The 4f shell of a Dy³⁺ ion holds nine electrons. Take the ideal Hund's-rule ground level, with pure LS coupling, and let its angular momentum $J=15/2$ point as fully along the polar axis as it can ($M=J$). Seven spin-up electrons fill all seven f orbitals and together form a sphere. The whole angular shape therefore comes from two spin-down electrons, in the orbitals $m=3$ and $m=2$.

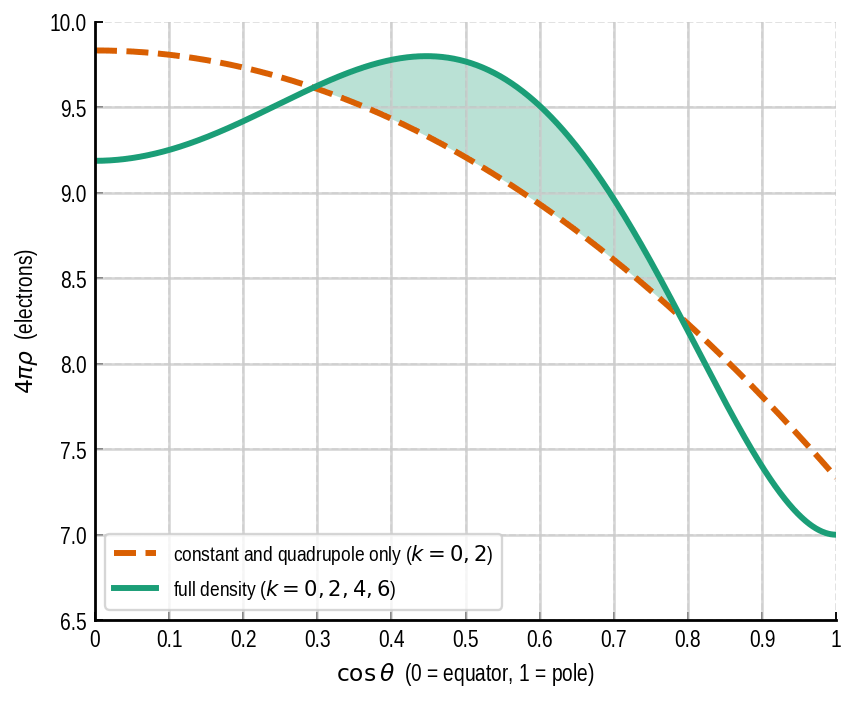

Here $\rho$ is the number of electrons per steradian, at angle $\theta$ from the axis. Start with the solid curve at the pole. Both spin-down orbitals vanish there, so only the spherical seven remain. At the equator the $m=2$ orbital vanishes again, but $m=3$, a ring proportional to $\sin^6\theta$, is at its densest. The rise from the right end of the solid curve to its left end is thus the work of one electron.

The other electron makes the hump. Its density goes as $\sin^4\theta\cos^2\theta$, which is zero at both ends and large in between. Added to the ring, it moves the maximum off the equator.

The dashed curve keeps only the average density and the quadrupole, the term in $P_2=\tfrac12(3\cos^2\theta-1)$. For the $m=2$ orbital the average of $\cos^2\theta$ is exactly $1/3$, the same as for a sphere, so its quadrupole is zero. The dashed curve counts this electron but spreads it evenly over all directions; its slope comes from the ring alone. Being a parabola in $\cos\theta$ centred on the equator, it has no way to peak at an intermediate angle. That takes the terms $k=4$ and $6$, where the series ends because a product of two f functions contains nothing higher.

How much charge does the quadrupole picture misplace? Equal steps in $\cos\theta$ cover equal solid angles, so area on this plot counts electrons, with both hemispheres included. One grid cell is worth $0.1\times0.5=0.05$ electron. Piece the shaded lens together from whole cells and multiply: you should land near 0.2 electron.

Both curves hold nine electrons, so the two unshaded gaps between them must add up to the same amount. The equatorial gap is about 0.65 high at the left edge and closes near $\cos\theta=0.3$. Treated as half a parabolic cap, it has an area of

$$\tfrac23\times0.65\times0.3\approx0.13 .$$

That leaves roughly 0.07 electron for the polar gap. So about two thirds of the excess in the lens is balanced at the equator and one third near the poles. Measured against nine electrons, 0.2 is a correction of some 2%; measured against the two that give the ion its shape, it is a tenth.